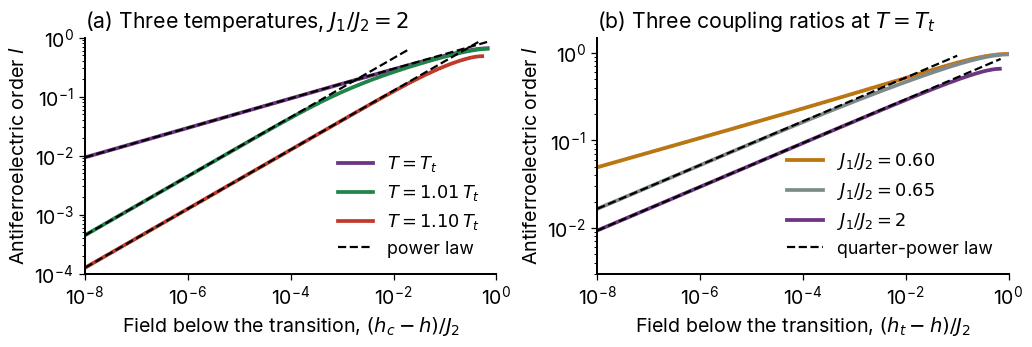

Both axes are logarithmic, so equal distances mean equal factors. A power law $l \propto x^n$ becomes a straight line, and its slope is the exponent:

$$n=\frac{\text{decades climbed}}{\text{decades crossed}}$$

The curves come from a mean-field model of an antiferroelectric: dipoles on two interlocking sublattices, each feeling only the average of the others. The order $l$ is half the difference between the sublattices' average alignments. A field $h$ (in energy units) destroys this order at $h_c$, and $x$ is the distance below that field, in units of the coupling $J_2$ between sublattices. $J_1$ is the coupling within one sublattice.

**Step 1: count decades.** In panel (a), follow the red line from $x=10^{-8}$ to $10^{-4}$. It starts just above $10^{-4}$ and ends just above $10^{-2}$: two decades up for four across, so $n=1/2$. Now do the same with purple. It climbs only half as many decades, so $n=1/4$.

**Step 2: turn the slope into physics.** Swapping the sublattices changes the sign of $l$ but not the physics, so only even powers can appear:

$$x = a\,l^2 + b\,l^4 + c\,l^6+\dots$$

When $l$ is small, the lowest power present wins. Red has $x\approx a\,l^2$, hence the square root. At the special temperature $T_t$, $a$ is zero and $l^4$ takes over, which gives the purple line.

**Step 3: read the bend.** Green is only 1% above $T_t$, so its $a$ is small but not zero. On the left it runs parallel to red; further right it bends towards purple. Find where green's dashed line crosses purple's: there $a\,l^2$ and $b\,l^4$ are equal. Well to the left of that field distance, the square root is a good description. Near the right edge all the curves flatten, so don't measure exponents there.

**Step 4: a new case.** In panel (b), each curve is taken at its own $T_t$, where $h_c$ is called $h_t$. Grey and purple are parallel: changing $J_1/J_2$ has shifted the line but kept the exponent. The orange line has no dashed guide. At its ratio, $J_1/J_2=0.60$, the coefficient $b$ vanishes as well as $a$.

1. Which exponent do you expect?
2. Test it by reading orange at $x=10^{-8}$ and $10^{-2}$.
3. What would $l$ be at $x=10^{-14}$, far off the left edge?

**Check.** The first surviving term is $l^6$, so $n=1/6$. Six decades across should lift the line by about one decade, as your two readings should show. Another six decades to the left therefore divides $l$ by ten: take your reading at the left edge and move the decimal point one place.